# Zero- and near-zero-field J spectra of XA$_n$ systems

**Lecturer:** Take a molecule with one spin-1/2 nucleus X and $n$ equivalent spin-1/2 nuclei A. Spin operators are in units of $\hbar$: $\mathbf S$ for X, $\mathbf I_i$ for the A nuclei, and $\mathbf K=\sum_i\mathbf I_i$ for their sum. The nuclear magnetic moment of the molecule is $\hbar\mathbf M$, where

$$\mathbf M=\gamma_A\mathbf K+\gamma_X\mathbf S$$

and the gyromagnetic ratios are angular frequencies per unit field. We write $\Delta=\gamma_A-\gamma_X$ and $\Gamma=\gamma_A+\gamma_X$. All energies are divided by $h$, so the Hamiltonian in a field $\mathbf B$ is a frequency:

$$H=J\,\mathbf K\cdot\mathbf S+J_{AA}\sum_{i<j}\mathbf I_i\cdot\mathbf I_j-\frac{\mathbf B\cdot\mathbf M}{2\pi}.\tag{1}$$

**Student:** That Hamiltonian has no dipolar couplings. What are you assuming?

**Lecturer:** The molecules are independent and tumble isotropically, fast enough to average the dipolar couplings to zero. Every A nucleus has the same scalar coupling $J$ to X, and every pair of A nuclei has the same scalar coupling $J_{AA}$. Relaxation is left out. We take $J>0$ and $\Delta\ne0$.

## Problem 1. Levels at zero field

**Lecturer:** Find the energy levels at $B=0$ and their degeneracies.

### Solution

**Student:** Without a field there is no Zeeman energy. What is left to split the levels?

**Lecturer:** The relative orientation of $\mathbf K$ and $\mathbf S$. Square the total spin $\mathbf F=\mathbf K+\mathbf S$ to get $\mathbf K\cdot\mathbf S=(\mathbf F^2-\mathbf K^2-\mathbf S^2)/2$. The first term of Eq. (1) therefore has the eigenvalues

$$E_{K,F}=\frac J2\left[F(F+1)-K(K+1)-\frac34\right].\tag{2}$$

For $K>0$ the addition of angular momenta allows $F_\pm=K\pm\tfrac12$, with

$$E_{K,F_+}=\frac{JK}{2},\qquad E_{K,F_-}=-\frac{J(K+1)}{2}.$$

These multiplets contain $2F_\pm+1$ states, labelled by the eigenvalue $m$ of $F_z$. For $K=0$ there is a single doublet, at zero energy.

**Student:** You dropped $J_{AA}$. It could be as large as $J$.

**Lecturer:** Its size does not matter. Squaring $\mathbf K$ gives

$$\sum_{i<j}\mathbf I_i\cdot\mathbf I_j=\frac12\left(\mathbf K^2-\frac{3n}{4}\right).$$

Now $\mathbf K^2$ commutes with every component of $\mathbf K$ and $\mathbf S$, hence with $\mathbf M$ and with $H$ at any field. Neither operator connects states of different $K$, and the $J_{AA}$ term shifts all states of one $K$ equally. It cancels from every frequency in the magnetic moment, so we omit it.

**Student:** But three A spins can make $K=\tfrac12$ in more than one way. Your labels miss that.

**Lecturer:** Then count the copies. The A spins have $\binom{n}{n/2-K}$ product states with $K_z=K$, and each multiplet of spin $K$ or higher contains one state with that projection. Subtracting the count for $K+1$ leaves

$$d_K=\binom{n}{n/2-K}-\binom{n}{n/2-K-1}$$

multiplets of spin $K$, where a binomial coefficient with a negative lower index is zero. One A spin has $K=\tfrac12$. Two have $K=0$ and $K=1$, once each. Three have $K=\tfrac32$ once and $K=\tfrac12$ twice. The operator $\mathbf K$ acts within each copy, and in the same way in each, so the level $E_{K,F}$ holds $d_K(2F+1)$ states.

## Problem 2. The signal

**Lecturer:** The sample reaches equilibrium at temperature $T$ in a polarising field $B_p$ along a unit vector $\mathbf u$. That field is switched off suddenly at $t=0$, and the spins evolve under Eq. (1) with a weak or zero field. Find the mean moment per molecule along $\mathbf u$. Assume that the Larmor frequencies in $B_p$ far exceed the couplings, and that $\hbar|\gamma|B_p\ll k_BT$ for both nuclei.

### Solution

**Lecturer:** Write $M_u=\mathbf u\cdot\mathbf M$. The first assumption lets us keep the Zeeman energy $-\hbar B_pM_u$ alone in the Boltzmann factor, and the second lets us expand to first order:

$$\rho(0)=\frac1N\left(1+\frac{\hbar B_p}{k_BT}M_u\right),\qquad N=2^{n+1}.$$

**Student:** Why should that state survive while you remove the field that made it?

**Lecturer:** It commutes with the Zeeman term of the polarising field, whatever the strength of that field. What changes it is the coupling $J$ and any field that remains. By sudden we mean that the switch is over before these have acted, so that $\rho(0)$ is the initial state.

Then $\rho(t)=e^{-2\pi iHt}\rho(0)\,e^{2\pi iHt}$, and the mean moment is $\mu(t)=\hbar\,\mathrm{Tr}[M_u\rho(t)]$. The unit operator contributes nothing because $M_u$ is traceless. In the eigenstates $|a\rangle$ of $H$,

$$\mu(t)=\frac{\hbar^2B_p}{k_BT}\,C(t),\qquad C(t)=\frac1N\sum_{a,b}|\langle a|M_u|b\rangle|^2\cos[2\pi(E_a-E_b)t].\tag{3}$$

The sine terms have cancelled between $(a,b)$ and $(b,a)$. We define the amplitude of a line as the coefficient of its cosine in $C(t)$. Each pair of states of different energy contributes $(2/N)|\langle a|M_u|b\rangle|^2$.

**Student:** At zero field the total angular momentum is conserved. How can the moment oscillate at all?

**Lecturer:** The moment is not proportional to the angular momentum. Eliminate $\mathbf K$:

$$\mathbf M=\gamma_A\mathbf F-\Delta\,\mathbf S.\tag{4}$$

The first term is conserved and has no matrix elements between $F_+$ and $F_-$. The second does not commute with $\mathbf K\cdot\mathbf S$, and it carries the whole oscillation.

## Problem 3. Zero-field lines and amplitudes

**Lecturer:** Find the frequency and amplitude of every zero-field line, and list them for XA, XA$_2$ and XA$_3$.

### Solution

**Lecturer:** Since $\mathbf M$ preserves $K$, each $K>0$ gives one nonzero frequency, the gap between its two multiplets:

$$\nu_K=E_{K,F_+}-E_{K,F_-}=J\left(K+\tfrac12\right).\tag{5}$$

For the amplitude, choose $z$ along $\mathbf u$. In the product basis $|K_z,S_z\rangle$, the Clebsch–Gordan coefficients for adding a spin 1/2 give

$$|F_+,m\rangle=c\,|m-\tfrac12,\uparrow\rangle+s\,|m+\tfrac12,\downarrow\rangle,$$

$$|F_-,m\rangle=-s\,|m-\tfrac12,\uparrow\rangle+c\,|m+\tfrac12,\downarrow\rangle,$$

$$c=\sqrt{\frac{K+\frac12+m}{2{K}+1}},\qquad s=\sqrt{\frac{K+\frac12-m}{2{K}+1}}.$$

**Student:** Then $\langle F_-,m|S_z|F_+,m\rangle=-cs$, and by Eq. (4) the element of $M_z$ is $\Delta\,cs$. But it depends on $m$, so I have many amplitudes for one line.

**Lecturer:** They share a frequency, so add them. The values of $m$ common to both multiplets run from $-(K-\tfrac12)$ to $K-\tfrac12$, and their squares sum to $\tfrac23K(K^2-\tfrac14)$. Hence

$$\sum_mc^2s^2=\frac{2{K}(K+\frac12)^2-\frac23K(K^2-\frac14)}{(2{K}+1)^2}=\frac{2{K}(K+1)}{3(2{K}+1)}.$$

Multiplying by $\Delta^2$, by $2/N$ and by the number of copies gives

$$A_K=(\gamma_A-\gamma_X)^2\,\frac{d_K\,K(K+1)}{3\cdot2^{n-1}(2{K}+1)}.\tag{6}$$

| System | $K$ | $d_K$ | Frequency | $A_K/\Delta^2$ |
|---|---|---|---|---|
| XA | 1/2 | 1 | $J$ | 1/8 |
| XA$_2$ | 1 | 1 | $3J/2$ | 1/9 |
| XA$_3$ | 1/2 | 2 | $J$ | 1/16 |
| XA$_3$ | 3/2 | 1 | $2{J}$ | 5/64 |

**Student:** Why the square of $\Delta$? The moment is linear in the gyromagnetic ratios.

**Lecturer:** The moment enters twice, once in the prepared state and once in the detection. Each supplies a factor $\Delta$. If the two ratios were equal, the levels of Eq. (2) would still be split, but the signal would be constant.

**Student:** In XA$_3$ the line at $J$ comes from two copies. Shouldn't it be the stronger one?

**Lecturer:** Each copy has one pair of states, with $c^2s^2=1/4$, for a total of $1/2$. The $K=\tfrac32$ line has three pairs, which give $3/16+1/4+3/16=5/8$. The line at $2{J}$ is stronger in the ratio $5:4$.

**Student:** And where is the rest of the initial moment?

**Lecturer:** In the zero-frequency terms of Eq. (3). Cross terms between different spins are traceless, so $C(0)=(n\gamma_A^2+\gamma_X^2)/4$. For XA this equals $(\Gamma^2+\Delta^2)/8$, and subtracting the line amplitude leaves the constant:

$$C(t)=\frac{\Gamma^2}{8}+\frac{\Delta^2}{8}\cos2\pi Jt.\tag{7}$$

## Problem 4. Splitting by a weak field

**Lecturer:** Let a field $B$ along $z$ remain after the switch, with $|\gamma|B/2\pi\ll J$ for both nuclei. Put the axis of preparation and detection in the $xz$ plane, at an angle $\theta$ to the field. Find the lines to first order in $B$.

### Solution

**Student:** The multiplets are degenerate. You cannot just take diagonal elements.

**Lecturer:** Here we can, because $M_z$ conserves $m$ and is therefore already diagonal within each multiplet. The states of Problem 3 give

$$\langle F_\pm,m|S_z|F_\pm,m\rangle=\pm\frac{c^2-s^2}{2}=\pm\frac{m}{2{K}+1}.$$

With Eq. (4), the first-order levels are

$$E=E_{K,F_\pm}-\frac{\gamma_\pm Bm}{2\pi},\qquad\gamma_\pm=\gamma_A\mp\frac{\Delta}{2{K}+1}.\tag{8}$$

**Student:** I would have used the projection theorem, and its result does not look like yours.

**Lecturer:** The theorem says that within one multiplet with $F>0$ the vector $\mathbf M$ acts as $\gamma_F\mathbf F$, where $\gamma_F=\langle\mathbf M\cdot\mathbf F\rangle/[F(F+1)]$. Squaring $\mathbf K=\mathbf F-\mathbf S$ gives $\mathbf S\cdot\mathbf F$, and Eq. (4) then yields

$$\gamma_F=\gamma_A-\Delta\,\frac{F(F+1)-K(K+1)+\frac34}{2F(F+1)}.$$

For $F_+$ the numerator is $K+\tfrac32$ and the denominator is $(2{K}+1)(K+\tfrac32)$. For $F_-$ they are $-(K-\tfrac12)$ and $(2{K}+1)(K-\tfrac12)$. The fraction is $\pm1/(2{K}+1)$, in agreement with Eq. (8). A multiplet with $F=0$ needs no $\gamma_F$, since its one state has $m=0$ and no first-order shift.

**Student:** Which pairs of the split levels show up?

**Lecturer:** We detect $M_u=M_z\cos\theta+M_x\sin\theta$. The operator $M_z$ conserves $m$, whereas $M_x$ changes it by $\pm1$, so no pair is connected by both and Eq. (3) has no cross terms. Longitudinal lines, from $M_z$, carry the weight $\cos^2\theta$. Transverse lines, from $M_x$, carry $\sin^2\theta$. With $m$ in the upper multiplet and $m'$ in the lower,

$$\nu=J\left(K+\tfrac12\right)-\frac{B}{2\pi}\left(\gamma_+m-\gamma_-m'\right),\qquad m-m'=0,\pm1.\tag{9}$$

Each value of $m'$ has all three partners in the upper multiplet. That makes $2F_-+1$ longitudinal transitions and twice as many transverse ones.

| $K$ | $\gamma_+$ | $\gamma_-$ | Longitudinal | Transverse |
|---|---|---|---|---|
| 1/2 | $(\gamma_A+\gamma_X)/2$ | not needed | 1 | 2 |
| 1 | $(2\gamma_A+\gamma_X)/3$ | $(4\gamma_A-\gamma_X)/3$ | 2 | 4 |
| 3/2 | $(3\gamma_A+\gamma_X)/4$ | $(5\gamma_A-\gamma_X)/4$ | 3 | 6 |

For XA, and for the $K=\tfrac12$ line of XA$_3$, Eq. (9) becomes

$$\nu=J\ \ \text{(longitudinal)},\qquad\nu=J\pm\frac{(\gamma_A+\gamma_X)B}{4\pi}\ \ \text{(transverse)}.\tag{10}$$

**Student:** So the XA line turns into three lines, however I orient the field.

**Lecturer:** The weights decide. A field parallel to $\mathbf u$ leaves the line at $J$ without its neighbours, a perpendicular field gives the doublet without the middle line, and an oblique field gives all three. In addition, $M_x$ connects neighbouring $m$ within a multiplet, which gives low-frequency lines at $|\gamma_F|B/2\pi$. They are the precession of the part of the moment that was constant at zero field.

## Problem 5. XA without perturbation theory

**Student:** Equation (10) is first order, and you have not told me its error.

**Lecturer:** Then diagonalise Eq. (1) for XA at arbitrary $B$, find the frequencies and amplitudes, and bound that error.

### Solution

**Lecturer:** Label the zero-field states $|F,m\rangle$ and write the A spin first:

$$|1,1\rangle=|{\uparrow\uparrow}\rangle,\qquad|1,-1\rangle=|{\downarrow\downarrow}\rangle,$$

$$|1,0\rangle=\frac{|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle}{\sqrt2},\qquad|0,0\rangle=\frac{|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle}{\sqrt2}.$$

Define $\nu_B=\Gamma B/4\pi$ and $\delta=\Delta B/2\pi$. The states $|1,\pm1\rangle$ remain eigenstates, with energies $J/4\mp\nu_B$. The two $m=0$ states have zero diagonal elements of $M_z$ and are connected by $\langle0,0|M_z|1,0\rangle=\Delta/2$. In the basis $|1,0\rangle$, $|0,0\rangle$ their block of $H$ is

$$\begin{pmatrix}J/4&-\delta/2\\-\delta/2&-3J/4\end{pmatrix}.$$

Its eigenvalues are $J/4+\varepsilon$ and $-3J/4-\varepsilon$, where

$$\varepsilon=\tfrac12\left(\sqrt{J^2+\delta^2}-J\right).\tag{11}$$

With $\tan2\varphi=\delta/J$ and $|\varphi|<\pi/4$, the upper and lower eigenstates are

$$|U\rangle=\cos\varphi\,|1,0\rangle-\sin\varphi\,|0,0\rangle,\qquad|L\rangle=\sin\varphi\,|1,0\rangle+\cos\varphi\,|0,0\rangle.$$

**Student:** That gives $\langle L|M_z|U\rangle=(\Delta/2)\cos2\varphi$. I still need the transverse elements.

**Lecturer:** Flip one spin at a time:

$$M_x|1,\pm1\rangle=\frac{\Gamma\,|1,0\rangle\mp\Delta\,|0,0\rangle}{2\sqrt2}.$$

Project on $|U\rangle$ and $|L\rangle$, square, and multiply by $2/N=1/2$ and by the angular weight. The five lines follow, with upper or lower signs taken together along each row. A negative frequency stands for a line at its absolute value.

| Pair | Frequency | Amplitude |
|---|---|---|
| $U$ and $L$ | $\nu_c=J+2\varepsilon$ | $\frac18\Delta^2\cos^22\varphi\,\cos^2\theta$ |
| $m=\mp1$ and $L$ | $\nu_\pm=J+\varepsilon\pm\nu_B$ | $\frac1{16}(\Delta\cos\varphi\pm\Gamma\sin\varphi)^2\sin^2\theta$ |
| $m=\pm1$ and $U$ | $\nu_B\pm\varepsilon$ | $\frac1{16}(\Gamma\cos\varphi\pm\Delta\sin\varphi)^2\sin^2\theta$ |

As $B\to0$, the first three lines merge at $J$ and their amplitudes add to $\Delta^2/8$ for every $\theta$, which recovers Eq. (7).

**Student:** And the error?

**Lecturer:** Equation (10) misses each outer line by $\varepsilon$ and the middle line by $2\varepsilon$. Squaring Eq. (11) after isolating the root gives

$$\varepsilon(J+\varepsilon)=\frac{\delta^2}{4},\qquad\text{so}\qquad0\le\varepsilon\le\frac{\delta^2}{4{J}}.\tag{12}$$

**Student:** Then even the middle line moves. In an unknown field I have lost $J$.

**Lecturer:** You recover it from the three lines of an oblique field. As long as $\nu_\pm$ are both positive, the table gives

$$J=\nu_++\nu_--\nu_c,\qquad\nu_+-\nu_-=\frac{(\gamma_A+\gamma_X)B}{2\pi}.\tag{13}$$

The shift $\varepsilon$ cancels from both. The first relation gives the coupling without the field, and the second gives the field without the coupling.

## Problem 6. Carbon-13 formic acid

**Lecturer:** Model H$^{13}$COOH as an XA pair, with the carbon-13 nucleus as X, the proton bonded to it as A, and $J$ = 222 Hz. The hydroxyl proton is assumed to be uncoupled from the pair, and its own signal is left out. For the gyromagnetic ratios take the assumed values $\gamma_A/2\pi$ = 42.6 MHz/T and $\gamma_X/2\pi$ = 10.7 MHz/T. Results that depend on them belong to this model. The sample is polarised in 2 T at 300 K.

(a) Find the zero-field signal.

(b) Find the spectrum in a field of 200 nT at $\theta=\pi/4$.

(c) Find the largest field in which Eq. (10) places the outer lines within 0.1 Hz.

### Solution

**Student:** Before I use Eq. (3), do its assumptions hold?

**Lecturer:** The larger of the two expansion parameters is $\hbar\gamma_AB_p/k_BT$ = 1.36 × 10⁻⁵, far below one. The smaller Larmor frequency in the polarising field is 21.4 MHz, far above $J$. Both conditions are met.

For (a), $K=\tfrac12$, and Eq. (5) gives a single line at 222 Hz. By Eqs. (3) and (7), the moment per molecule oscillates with the amplitude

$$\mu_J=\frac{\hbar^2B_p\Delta^2}{8k_BT},$$

which is 2.70 × 10⁻³² J/T. This is the fraction $\Delta^2/(\Gamma^2+\Delta^2)$ = 0.264 of the initial moment, and the rest is constant.

**Student:** For (b), the proton Larmor frequency is 8.52 Hz, less than a tenth of $J$. I get $\nu_B$ = 5.33 Hz and $\delta$ = 6.38 Hz. Why not stop at Eq. (10)?

**Lecturer:** Problem 5 tells you what that would miss. Equation (11) gives $\varepsilon$ = 0.04583 Hz, just under the bound of 0.04584 Hz from Eq. (12), and the mixing angle is $\varphi$ = 0.0144 rad. Here are the five lines, with amplitudes in units of the zero-field amplitude $\Delta^2/8$.

| Line | First order (Hz) | Diagonalised (Hz) | Relative amplitude |
|---|---|---|---|
| $\nu_B-\varepsilon$ | 5.330 | 5.284 | 0.686 |
| $\nu_B+\varepsilon$ | 5.330 | 5.376 | 0.710 |
| $\nu_-$ | 216.670 | 216.716 | 0.238 |
| $\nu_c$ | 222.000 | 222.092 | 0.500 |
| $\nu_+$ | 227.330 | 227.376 | 0.262 |

**Student:** The outer lines are within a tenth of a hertz of their first-order positions, yet their amplitudes are in the ratio 1.10. Shouldn't such a weak field leave them equal?

**Lecturer:** The frequency error is of second order in the field, but the imbalance is of first order. For small fields $\varphi\approx\delta/(2{J})$, so $\Gamma\varphi/\Delta\approx\nu_B/J$, and the ratio of the upper to the lower amplitude is

$$\left(\frac{\Delta+\Gamma\tan\varphi}{\Delta-\Gamma\tan\varphi}\right)^2=1+\frac{4\nu_B}{J}+O(B^2).$$

The two terms shown give 1.10.

**Student:** For (c), call the tolerance $\eta$. Since $\varepsilon$ grows with the field, I set $\varepsilon=\eta$ in Eq. (12) and find

$$B_{\max}=\frac{4\pi\sqrt{\eta(J+\eta)}}{\gamma_A-\gamma_X},$$

which is 295 nT. The field of part (b) is below that. But reading $J$ from the middle line would still put me 0.0917 Hz too high.

**Lecturer:** So use Eq. (13). The outer lines are 10.66 Hz apart, which returns the field of 200 nT, and $\nu_++\nu_--\nu_c$ = 222.000 Hz returns the coupling, the frequency of the single zero-field line.

That line fans out into three as the field grows, and all three bend above the straight lines of Eq. (10), the outer ones by $\varepsilon$ and the middle one by $2\varepsilon$. The plot shows $\nu_\pm$ and $\nu_c$ against $B$ for our model of formic acid, with $J$ = 222 Hz, and marks $B_{\max}$ = 295 nT, where the error of the outer lines reaches 0.1 Hz. Far beyond that field the first-order positions are visibly wrong, yet $\nu_++\nu_--\nu_c$ equals $J$ over the whole range shown.

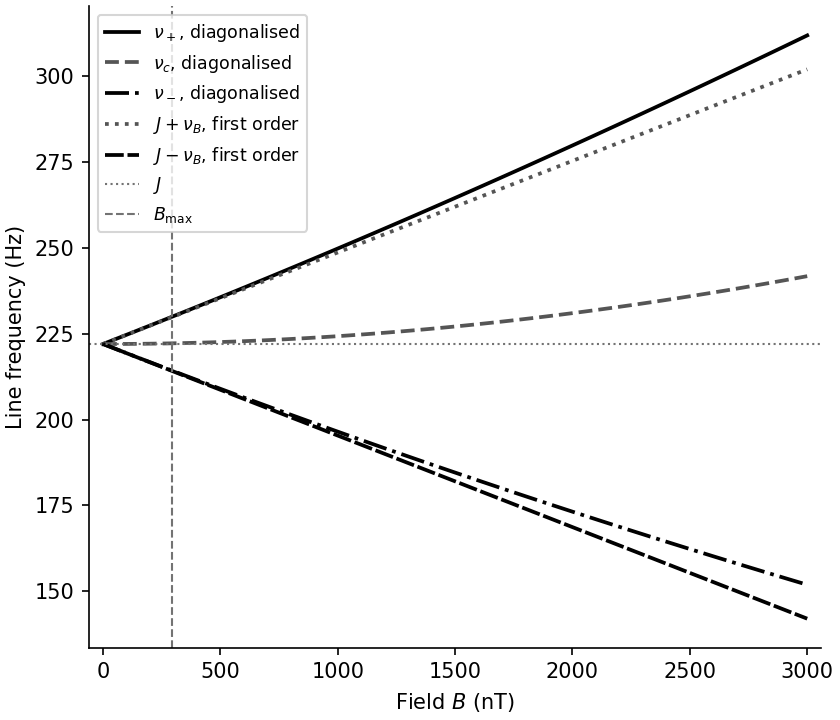

